# How eight lopsided waves make a circle

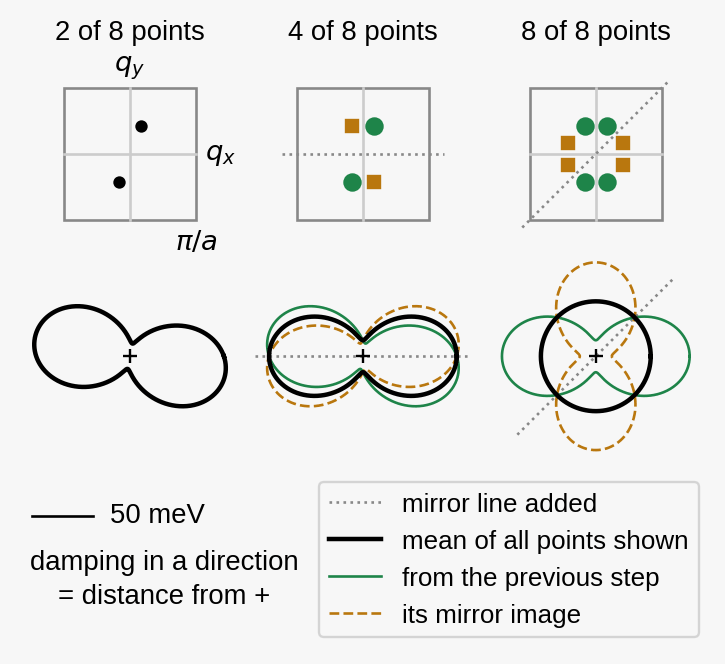

In a square crystal, an electron can occupy a state shaped like a dumbbell. At the energy considered here, the dumbbell can point any way in the plane at no cost. Vibrations of the atoms make the state fade, and this fading is called damping. The outlines show how strong it is for each direction of the dumbbell, calculated for a model crystal at 300 K.

Each dot in the upper squares stands for one vibration wave. Its direction from the centre is the wave's direction, and its distance from the centre grows as the wavelength shrinks.

## One mirror, then another

Start on the left, with two waves running in opposite directions. Both give the same peanut-shaped outline, which leans down to the right. For these waves alone, the dumbbell's direction matters a great deal.

The crystal looks the same in a horizontal mirror, so the mirrored waves exist too. They bring a peanut with the opposite lean (middle, dashed). In the average, the black outline, the lean is gone but the long shape remains.

The crystal also has a diagonal mirror. It lays the long shape across itself, upright over flat. You might expect their average to have four bumps, but the black curve on the right has none.

## Why the bumps vanish

A dumbbell pointing at an angle $u$ from the horizontal is a mixture of a horizontal and a vertical one, with shares $\cos^2 u$ and $\sin^2 u$. Call the damping of these two $A$ and $B$. For the black outline in the middle, the damping at angle $u$ is

$$A\cos^2 u + B\sin^2 u .$$

The diagonal mirror swaps $A$ and $B$. Add the two versions and, because $\cos^2 u+\sin^2 u=1$, the angle drops out. The average is $(A+B)/2$ in every direction: a circle.

You can check its size with the 50 meV bar. In the middle drawing, the black outline reaches about one and a half bars from the cross along the dotted line, and about a quarter of a bar straight up, at the waist. The mean is roughly 0.9 of a bar. Now hold the bar against the radius of the circle.

The same two lengths can be found in the leaning peanut on the left. Look at where the three middle outlines meet: on the horizontal and vertical lines through the cross, mirroring changes nothing. So the first peanut already contains the radius of the final circle. In fact, any two directions at right angles will do, since their dampings always have the same sum.

That saves work. The full damping is an average over many such families of waves, and each family ends as a circle of its own size. To find that size, one wave per family is enough, provided you average over two perpendicular directions.